# One bias setting for three crystals

An ultrasonic amplifier uses electrons drifting through a piezoelectric semiconductor. Traps leave only a fraction $f$ of the bunched charge mobile, and your crystal may have $f=1$, $0.9$ or $0.8$; you can't find out which. The curves show the calculated small-signal electronic gain at 100 MHz, using rough parameters typical of cadmium sulfide and assuming traps that exchange electrons much faster than the wave oscillates. Other acoustic losses are not included.

**(a)** Choose the bias field that guarantees the largest gain, whichever crystal you have.

**(b)** The supply may now be off by up to 25 V/cm either way. Choose a new setting.

**(c)** Explain physically what limits the gain in (a). Take mobility $\mu=300$ cm²/(V s) and sound velocity $v_s=1.77\times10^5$ cm/s.

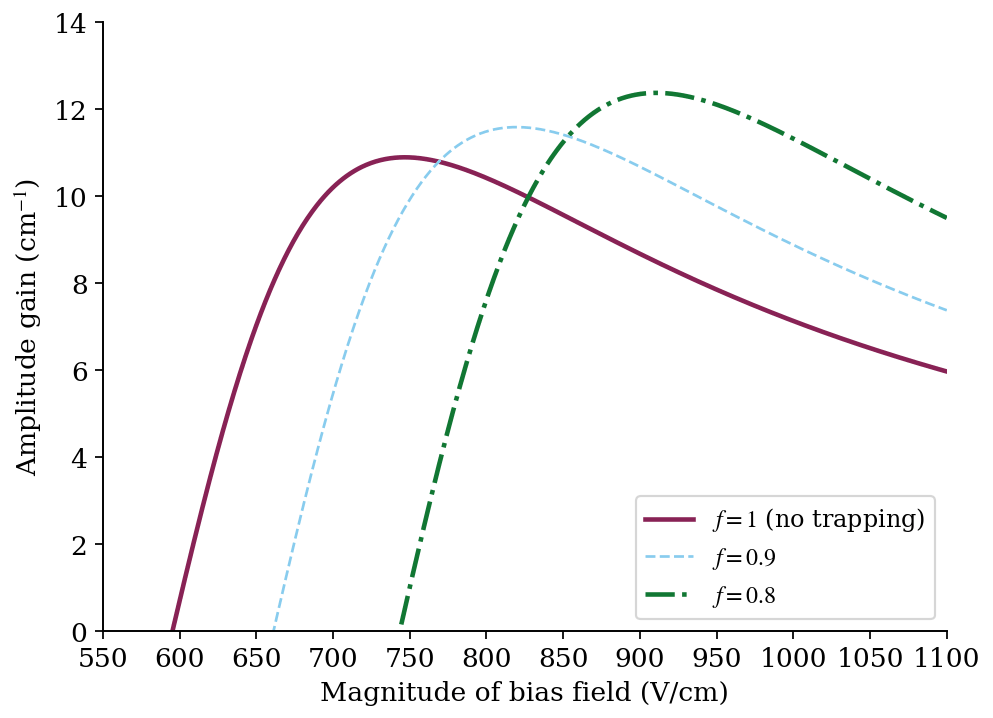

## Solution

**(a)** At each field, only the lowest curve counts. This lower boundary climbs along the green curve, then descends along the dark red one. Its summit is their crossing, near 830 V/cm, where the guaranteed gain is about 10 cm⁻¹. The light blue curve passes above this point and doesn't affect the choice.

**(b)** At the crossing, green is steeper than dark red, so a field that is too low costs more than one that is too high. Move the setting up until the two worst cases balance: green at $E-25$ must equal dark red at $E+25$. Trying $E=840$ V/cm, read green at 815 and dark red at 865: both are slightly above 9 cm⁻¹. Set about 840 V/cm. The uncertainty costs roughly 1 cm⁻¹ of guaranteed gain.

**(c)** With traps, the electrons' effective drift velocity is $f\mu E$. At 830 V/cm,

$$\frac{f\mu E}{v_s}\approx1.13\ (f=0.8),\qquad 1.41\ (f=1).$$

Gain requires this drift to exceed the wave's velocity. With $f=0.8$ it does so too narrowly for peak gain: faster slip would still strengthen the drag that feeds the wave. With $f=1$ the electrons slip through the wave's field too quickly to bunch well. The best common setting balances too little slip in one crystal against too much in another.